Dear colleague,

You asked how two poles can stand in for an open interconnect line in a delay estimate. The recipe is to match the first four moments of the line's transfer function to a rational function with a linear numerator and a quadratic denominator. I derive it for any transfer function with the needed moments, apply it to the uniform line, and finish with a line of 1 mm.

\textbf{Premises and conventions.} The line has length $\ell$, resistance $r$ per length and capacitance $c$ per length, all constant. Inductance and leakage are set to zero. An ideal voltage source drives the end $x=0$, the end $x=\ell$ is open, and the line is uncharged before $t=0$. I write $R=r\ell$, $C=c\ell$ and $\tau=RC$. Capital $V(x,s)$ is the Laplace transform of the voltage $v(x,t)$ with kernel $e^{-st}$. The transfer function is $H(s)=V(\ell,s)/V(0,s)$, and its moments $m_k$ are the plain Taylor coefficients, with no factorial or sign taken out:
\begin{equation}
H(s)=m_0+m_1s+m_2s^2+m_3s^3+\dots
\label{eq:moments}
\end{equation}

\textbf{Matching four moments.} Suppose $m_0=1$, as holds when the far end settles to the source voltage. Take the trial function
\begin{equation}
\hat H(s)=\frac{a_0+a_1s}{1+b_1s+b_2s^2}.
\label{eq:trial}
\end{equation}
It has four free coefficients, so we may ask for agreement with $m_0$, $m_1$, $m_2$ and $m_3$. Multiply the series \eqref{eq:moments} by the denominator and require that the product equal the numerator through order $s^3$. Order by order this reads
\begin{equation}
\begin{aligned}
a_0&=1,\\
a_1&=m_1+b_1,\\
0&=m_2+b_1m_1+b_2,\\
0&=m_3+b_1m_2+b_2m_1.
\end{aligned}
\label{eq:system}
\end{equation}
These conditions are also sufficient. If they hold, the product and the numerator differ by terms of order $s^4$. The denominator equals 1 at $s=0$, so dividing by it leaves a difference of order $s^4$.

The third line gives $b_2=-m_2-b_1m_1$. Put this into the fourth line:
\begin{equation}
m_3+b_1m_2-m_1m_2-b_1m_1^2=0.
\end{equation}
Provided $m_2\neq m_1^2$, we can solve for $b_1$, and the denominator is fixed:
\begin{equation}
b_1=\frac{m_1m_2-m_3}{m_2-m_1^2},\qquad b_2=-m_2-b_1m_1.
\label{eq:b}
\end{equation}
The numerator coefficient follows from $a_1=m_1+b_1$.

\textbf{Transfer function of the open line.} Let the current $i$ be positive towards larger $x$. Ohm's law and charge conservation on a short piece of line give
\begin{equation}
\frac{\partial v}{\partial x}=-r\,i,\qquad
\frac{\partial i}{\partial x}=-c\,\frac{\partial v}{\partial t}.
\label{eq:line}
\end{equation}
Differentiate the first equation with respect to $x$ and insert the second. The result is $\partial^2v/\partial x^2=rc\,\partial v/\partial t$. Since the line starts uncharged, its Laplace transform is
\begin{equation}
\frac{d^2V}{dx^2}=s\,rc\,V.
\end{equation}
At the open end $i=0$, hence $dV/dx=0$ at $x=\ell$. With $q=\sqrt{s\,rc}$, the solution that meets this condition and the source voltage is
\begin{equation}
V(x,s)=V(0,s)\,\frac{\cosh[q(\ell-x)]}{\cosh(q\ell)}.
\end{equation}
Now $q\ell=\sqrt{s\tau}$. Introduce the scaled variable $z=s\tau$ and set $x=\ell$:
\begin{equation}
H=\frac{1}{\cosh\sqrt z}.
\label{eq:H}
\end{equation}
The hyperbolic cosine is even, so the sign chosen for the root has no effect.

\textbf{Moments of the line.} The denominator of \eqref{eq:H} has the series
\begin{equation}
\cosh\sqrt z=1+\frac z2+\frac{z^2}{24}+\frac{z^3}{720}+\dots
\end{equation}
Write $H=1+\mu_1z+\mu_2z^2+\mu_3z^3+\dots$, so that $m_k=\mu_k\tau^k$. The product of the two series must be 1, and each power of $z$ gives one coefficient:
\begin{equation}
\begin{aligned}
\mu_1&=-\frac12,\\
\mu_2&=-\frac1{24}-\frac{\mu_1}{2}=\frac5{24},\\
\mu_3&=-\frac1{720}-\frac{\mu_1}{24}-\frac{\mu_2}{2}=-\frac{61}{720}.
\end{aligned}
\label{eq:mu}
\end{equation}

For \eqref{eq:b} we need two combinations:
\begin{equation}
\mu_1\mu_2-\mu_3=-\frac5{48}+\frac{61}{720}=-\frac7{360},\qquad
\mu_2-\mu_1^2=\frac5{24}-\frac14=-\frac1{24}.
\end{equation}
The second is not zero, so the solution exists. Their ratio is $7/15$. Then $b_2/\tau^2=-5/24+7/30=1/40$ and $a_1/\tau=-1/2+7/15=-1/30$. With the units restored,
\begin{equation}
b_1=\frac{7}{15}RC,\qquad b_2=\frac{(RC)^2}{40},\qquad a_1=-\frac{RC}{30},
\label{eq:coeff}
\end{equation}
and the two-pole transfer function is
\begin{equation}
\hat H=\frac{1-z/30}{1+7z/15+z^2/40}.
\label{eq:Hhat}
\end{equation}

\textbf{Where the poles lie.} Multiply the denominator of \eqref{eq:Hhat} by 40 and set it to zero:
\begin{equation}
z^2+\frac{56}{3}z+40=0.
\end{equation}
With $D=\sqrt{106}$ the roots are
\begin{equation}
z_1=-\frac{28-2D}{3},\qquad z_2=-\frac{28+2D}{3}.
\label{eq:poles}
\end{equation}
Both are real and negative, so both terms of the response decay. The numerator vanishes at $z=30$ and cancels neither pole.

The poles of the line itself are the zeros of $\cosh\sqrt z$. For real $a$ and $b$, $\cosh(a+ib)=\cosh a\cos b+i\sinh a\sin b$. This vanishes when $\cos b=0$ and $\sinh a=0$, so $\sqrt z$ is imaginary and
\begin{equation}
z=-\alpha_n^2,\qquad \alpha_n=\left(n+\frac12\right)\pi,\qquad n=0,1,2,\dots
\label{eq:exactpoles}
\end{equation}
The first pole of the line has magnitude $\pi^2/4$, which is 2.4674. The fit gives $|z_1|$ = 2.4696, too large by 0.088 percent. The second pole of the line has magnitude $9\pi^2/4$, or 22.21, whereas $|z_2|$ = 16.20, too small by 27 percent. You can therefore read $z_1$ as the slowest decay rate of the line, in units of $1/\tau$. The coefficient $z_2$ is a fitted rate that stands for the faster modes together.

\textbf{Step response of the fit.} Let the source jump from 0 to $V_0$ at $t=0$, and let $\theta=t/\tau$. The transform of the normalised output $\hat y(\theta)$ with respect to $\theta$ is $\hat H/z$. It has a simple pole at $z=0$ with residue 1, and simple poles at $z_1$ and $z_2$. Hence
\begin{equation}
\hat y(\theta)=1+k_1e^{z_1\theta}+k_2e^{z_2\theta},\qquad
k_j=\frac{1-z_j/30}{z_j\,(7/15+z_j/20)}.
\label{eq:step}
\end{equation}
The bracket in $k_j$ is the derivative of the denominator of \eqref{eq:Hhat}. From \eqref{eq:poles} it equals $D/30$ at $z_1$ and $-D/30$ at $z_2$, so
\begin{equation}
k_1=\frac{30-z_1}{D\,z_1},\qquad k_2=-\frac{30-z_2}{D\,z_2}.
\label{eq:k}
\end{equation}
Using $z_1z_2=40$ and $z_1-z_2=4D/3$, you find $k_1+k_2=-1$. The response therefore starts at zero. Its slope is
\begin{equation}
\frac{d\hat y}{d\theta}=\frac{e^{z_1\theta}}{D}
\left[(30-z_1)-(30-z_2)\,e^{-4D\theta/3}\right].
\label{eq:slope}
\end{equation}
At $\theta=0$ this is $(z_2-z_1)/D=-4/3$. The fitted output first moves the wrong way, which is the work of the negative $a_1$. The bracket in \eqref{eq:slope} grows steadily with $\theta$ and ends positive, so it changes sign once, at
\begin{equation}
\theta_{\min}=\frac{3}{4D}\,\ln\frac{30-z_2}{30-z_1}.
\label{eq:min}
\end{equation}
After that moment $\hat y$ rises steadily towards 1. It crosses $1/2$ once, and this crossing defines the fitted delay $\hat\theta_{50}$.

\textbf{Step response of the line.} To judge the delay we need the solution of the line equations themselves. With the far end open, it is
\begin{equation}
\frac{v(x,t)}{V_0}=1-\sum_{n=0}^{\infty}\frac{2}{\alpha_n}
\sin\!\left(\frac{\alpha_nx}{\ell}\right)e^{-\alpha_n^2\theta}.
\label{eq:fourier}
\end{equation}
Each term satisfies $\partial^2v/\partial x^2=rc\,\partial v/\partial t$. At $x=0$ the sines vanish, which leaves $v=V_0$. At $x=\ell$ the slope vanishes because $\cos\alpha_n=0$. At $t=0$ the sum is the expansion of 1 in these sines on $0<x<\ell$, since
\begin{equation}
\frac2\ell\int_0^\ell\sin\!\left(\frac{\alpha_nx}{\ell}\right)dx=\frac{2}{\alpha_n}.
\end{equation}
With $\sin\alpha_n=(-1)^n$, the far-end voltage in units of $V_0$ is
\begin{equation}
y(\theta)=1-\sum_{n=0}^{\infty}\frac{2(-1)^n}{\alpha_n}\,e^{-\alpha_n^2\theta}.
\label{eq:exactstep}
\end{equation}

This function also crosses $1/2$ once. The product formula $\cosh\sqrt z=\prod_n(1+z/\alpha_n^2)$ writes $H$ as a product of factors $1/(1+z/\alpha_n^2)$. Each factor is the transform of the positive function $\alpha_n^2e^{-\alpha_n^2\theta}$. The impulse response is the convolution of these functions and so is positive for $\theta>0$, which makes $y$ rise steadily from 0 to 1.

Solving the two half-level conditions numerically gives $\hat\theta_{50}$ = 0.37921 for the fit and $\theta_{50}$ = 0.37875 for the line. In \eqref{eq:exactstep} I kept the terms from $n=0$ to $n=12$. The terms alternate in sign and shrink, so the error of the sum is smaller than the first term left out. The fitted delay is too long by 0.12 percent.

The far-end voltage in units of $V_0$ is plotted against $\theta$ for the line, $y$, and for the two-pole fit, $\hat y$. The fit first dips below zero, which the line never does, but by the half level the two curves nearly coincide.

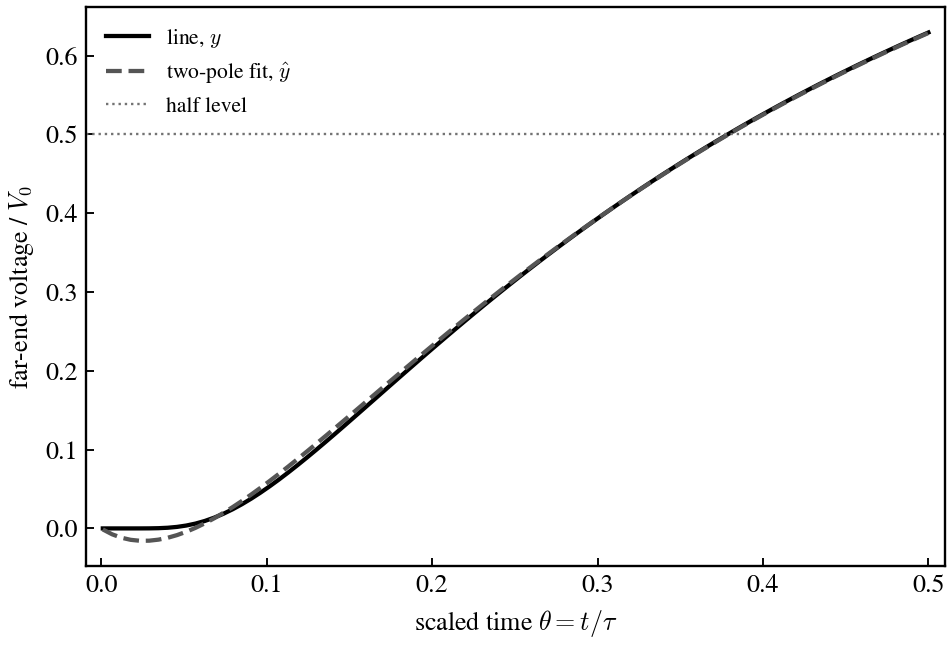

\textbf{Your line of 1 mm.} I represent it by a model metal line of length 1 mm with an open far end and an ideal source. Its parameters are assumed: width 100 nm, height 200 nm, resistivity 30 $\Omega\,$nm and capacitance per length 200 pF/m. The numbers below belong to this model and are not measured properties of copper.

The totals are
\begin{equation}
R=\frac{\rho\,\ell}{wh},\qquad C=c\,\ell,
\end{equation}
where $\rho$ is the resistivity, $w$ the width and $h$ the height. They come to $R$ = 1500 $\Omega$ and $C$ = 0.200 pF, so $\tau$ = 300 ps. From \eqref{eq:coeff}, $b_1$ = 140 ps and $b_2$ = 2250 ps$^2$. The two decay times $\tau/|z_1|$ and $\tau/|z_2|$ are 121 ps and 18.5 ps.

For a step at the source, the fitted output reaches its minimum after 7.71 ps, at −1.6 percent of the step. It reaches half the step after 113.8 ps. The series solution of the same model line gives 113.6 ps.